\section*{Gas demand for extracting a trace metal as its carbonyl}

A solid holds $N_{\mathrm h}$ moles of a nonvolatile host and $xN_{\mathrm h}$ moles of a dilute metal A, so $x$ is a mole ratio. Carbon monoxide removes the metal by
\begin{equation}
\mathrm{A(in\ solid)} + n\,\mathrm{CO(g)} \rightleftharpoons \mathrm{A(CO)}_n\mathrm{(g)} .
\label{eq:reaction}
\end{equation}
The problems below find how much CO lowers $x$ from $x_0$ to $x_1$, with $x_0>x_1>0$. They use these premises and conventions:
\begin{itemize}
\item The temperature is constant and the gases are ideal.
\item The solid is uniform at every moment, and the gas leaves in equilibrium with it.
\item The entering gas is CO free of carbonyl, and A leaves the solid through reaction \eqref{eq:reaction} alone.
\item The activity of A, relative to pure solid A, is $gx$, with $g$ independent of $x$ and of pressure.
\item $P$ is the partial pressure of CO in the leaving gas, held constant. The standard pressure is $p^\circ$, and $p=P/p^\circ$.
\item $K$ is the dimensionless equilibrium constant of reaction \eqref{eq:reaction}.
\item In a continuous stream, changes in the amount of gas stored in the vessel are neglected.
\end{itemize}

\subsection*{Problem 1: What does one mole of CO carry?}

Find $r$, the moles of carbonyl that leave with each mole of CO.

\paragraph{Predict first.} Half of the metal has gone and $P$ is unchanged. What has happened to $r$?

\paragraph{Solution.} With $P_{\mathrm c}$ the partial pressure of the carbonyl, the law of mass action reads
\begin{equation}
K=\frac{P_{\mathrm c}/p^\circ}{g x\,p^{\,n}}
\quad\Longrightarrow\quad
P_{\mathrm c}=p^\circ K g x\,p^{\,n}.
\label{eq:massaction}
\end{equation}
In an ideal gas mixture, mole ratios equal ratios of partial pressures. Dividing by $P=p^\circ p$ gives
\begin{equation}
r=\frac{P_{\mathrm c}}{P}=b\,x,\qquad b=K g\,p^{\,n-1}.
\label{eq:r}
\end{equation}
So $r$ has halved. One power of $p$ has cancelled because the carbonyl is counted per mole of CO.

\subsection*{Problem 2: What does one portion of gas remove?}

A portion of gas equilibrates with the solid and is then taken away completely. It leaves with $qN_{\mathrm h}$ moles of CO at partial pressure $P$. Find the new mole ratio $x'$, and then the total CO needed in $m$ equal portions.

\paragraph{Predict first.} Which composition sets the carbonyl content of the portion: the old $x$ or the new $x'$?

\paragraph{Solution.} It is the new one, since the gas leaves in equilibrium with the solid that stays behind. The balance of A, divided by $N_{\mathrm h}$, is
\begin{equation}
x=x'+b x' q
\quad\Longrightarrow\quad
x'=\frac{x}{1+bq}.
\label{eq:portion}
\end{equation}
Let $\nu_m$ be the total CO leaving in $m$ equal portions, per mole of host. Each portion has $q=\nu_m/m$, so
\begin{equation}
x_1=\frac{x_0}{(1+b\nu_m/m)^m}
\quad\Longrightarrow\quad
\nu_m=\frac{m}{b}\left[\left(\frac{x_0}{x_1}\right)^{1/m}-1\right].
\label{eq:num}
\end{equation}

\subsection*{Problem 3: What does a continuous stream need?}

Let the gas flow continuously. Find $\nu=N_{\mathrm{CO}}/N_{\mathrm h}$, where $N_{\mathrm{CO}}$ is the CO that leaves while $x$ falls from $x_0$ to $x_1$.

\paragraph{Predict first.} Does removing the second half of the metal take less CO than the first half, the same amount, or more?

\paragraph{Solution.} While $d\nu$ moles of CO leave per mole of host, they carry $r\,d\nu$ moles of A. Hence
\begin{equation}
-dx=b x\,d\nu ,
\label{eq:ode}
\end{equation}
and integration gives
\begin{equation}
\boxed{\;\frac{N_{\mathrm{CO}}}{N_{\mathrm h}}=\nu=\int_{x_1}^{x_0}\frac{dx}{b x}
=\frac{\ln(x_0/x_1)}{K g\,(P/p^\circ)^{n-1}}\;}
\label{eq:result}
\end{equation}
The second half takes more: each halving of $x$ costs the same $\ln 2/b$, and removing all of the second half would require infinitely many halvings.

The portions of Problem 2 lead to the same law. As $m\to\infty$ at fixed total $\nu$,
\begin{equation}
x_0\left(1+\frac{b\nu}{m}\right)^{-m}\longrightarrow x_0e^{-b\nu},
\label{eq:limit}
\end{equation}
which is the solution of \eqref{eq:ode}. For finite $m$, put $u=\ln(x_0/x_1)/m$. Then $\nu_m=m(e^u-1)/b$ and $\nu=mu/b$. Since $e^u-1>u$ for $u>0$, equal portions need more CO than the continuous stream.

\subsection*{Problem 4: When does the CO leaving equal the CO supplied?}

Equation \eqref{eq:result} counts the CO that leaves as free gas. Find the amount $\nu_{\mathrm{in}}$ that enters per mole of host, and a condition under which the difference can be dropped.

\paragraph{Predict first.} How many moles of CO are bound when $x$ falls from $x_0$ to $x_1$? Does the answer depend on $K$?

\paragraph{Solution.} Each mole of A binds $n$ moles of CO, whatever $K$ is. Therefore
\begin{equation}
\nu_{\mathrm{in}}=\nu+n(x_0-x_1).
\label{eq:feed}
\end{equation}
During the extraction $x\le x_0$, so the integral in \eqref{eq:result} is at least $(x_0-x_1)/(bx_0)$. The relative difference thus obeys
\begin{equation}
\delta=\frac{n(x_0-x_1)}{\nu}\le n b x_0 .
\label{eq:bound}
\end{equation}
If $nbx_0\ll1$, consumption is negligible and \eqref{eq:result} also gives the CO supply. The bound needs the initial exit gas alone, because $bx_0$ is the initial value of $r$.

\subsection*{Problem 5: Fit the activity coefficient of nickel on silica}

Take a model of trace nickel on a silica support, with $\mathrm{SiO_2}$ formula units as the host and $\mathrm{Ni(CO)_4}$ as the carbonyl, so $n=4$. The temperature is 350 K, $p^\circ=$ 100 kPa, and the equilibrium constant is assumed to be $K=$ 2. Made-up calibration readings at a CO partial pressure $P_{\mathrm{cal}}=$ 100 kPa are:

\begin{center}
\begin{tabular}{cc}
\hline
Ni content ($\mu$mol per mol $\mathrm{SiO_2}$) & $P_{\mathrm c}$ (Pa)\\
\hline
20 & 2.1\\
40 & 3.9\\
60 & 6.1\\
80 & 7.9\\
\hline
\end{tabular}
\end{center}

Fit $g$ by least squares in $P_{\mathrm c}$.

\paragraph{Predict first.} Should the fitted line have a free intercept?

\paragraph{Solution.} No: equation \eqref{eq:massaction} makes $P_{\mathrm c}$ proportional to $x$. Write it as $P_{\mathrm c}=c\,g\,x$ with $c=p^\circ K(P_{\mathrm{cal}}/p^\circ)^4$, and minimise
\begin{equation}
S(g)=\sum_i\left(P_{\mathrm c,i}-c g x_i\right)^2 .
\end{equation}
Setting $dS/dg=0$ gives
\begin{equation}
g=\frac{\sum_i x_iP_{\mathrm c,i}}{c\sum_i x_i^2},
\label{eq:fit}
\end{equation}
which is a minimum because $S$ is a quadratic in $g$ with positive leading coefficient. The readings yield $g=$ 0.498.

Since $c$ is proportional to $K$, the product $Kg$ depends on the readings and not on the assumed $K$. Doubling $K$ would halve the fitted $g$ and leave $b$ unchanged.

\subsection*{Problem 6: Clean the silica}

At the same temperature, the nickel content of 1 kg of silica is to fall from 100 to 1 $\mu$mol per mol $\mathrm{SiO_2}$. The leaving CO has a partial pressure of 200 kPa, and the formula mass of $\mathrm{SiO_2}$ is 60.08 amu. Find the CO demand.

\paragraph{Predict first.} The CO pressure is twice that of the calibration. By what factor does this change the moles of CO needed?

\paragraph{Solution.} With $n=4$, equation \eqref{eq:result} contains $P^{-3}$, so doubling the pressure divides the demand by 8. The numbers follow in four steps.

\begin{enumerate}
\item \textbf{Extraction coefficient.} From \eqref{eq:r}, $b=Kg(P/p^\circ)^3=$ 7.97.

\item \textbf{CO per mole of host.} From \eqref{eq:result},
\begin{equation}
\frac{N_{\mathrm{CO}}}{N_{\mathrm h}}=\frac{\ln(x_0/x_1)}{b},
\end{equation}
which equals 0.578.

\item \textbf{Total CO.} The silica contains 16.6 mol of $\mathrm{SiO_2}$, so 9.61 mol of CO must leave. At 350 K and 200 kPa this amount fills $V=N_{\mathrm{CO}}RT/P=$ 0.140 m$^3$.

\item \textbf{Consumption.} The bound $4bx_0$ is 0.32\%, and the actual relative difference $\delta$ from \eqref{eq:bound} is 0.069\%. Dropping the bound CO changes the supply by no more than this.
\end{enumerate}

\paragraph{One more prediction.} Would a single large portion of gas do the work with the same amount of CO?

It would not. Equation \eqref{eq:num} gives 12.4 moles of CO per mole of host for one portion and 0.734 for ten equal portions, against 0.578 for the continuous stream. A single portion must leave in equilibrium with the cleaned solid, so all of its CO carries the low final carbonyl ratio $bx_1$. The stream carries away most of the nickel while $x$, and with it $r$, is still higher.

The comparison of one portion, ten equal portions and a continuous stream is plotted here as the final nickel content against the total CO leaving per mole of host, at 350 K and a CO partial pressure of 200 kPa, starting from 100 $\mu$mol per mol $\mathrm{SiO_2}$. Each point on the curve for ten portions divides its own total equally among them. The stream reaches the target with the least CO and ten portions need somewhat more, while a single portion stays well above the target over the whole range shown.

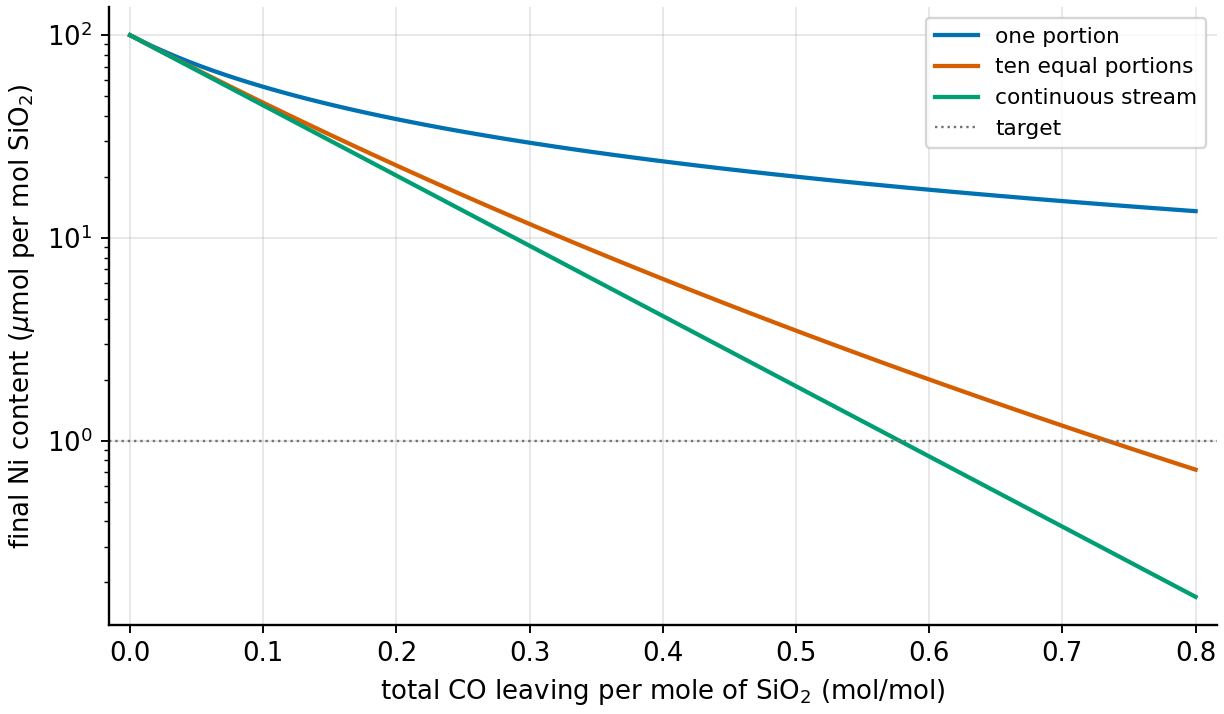

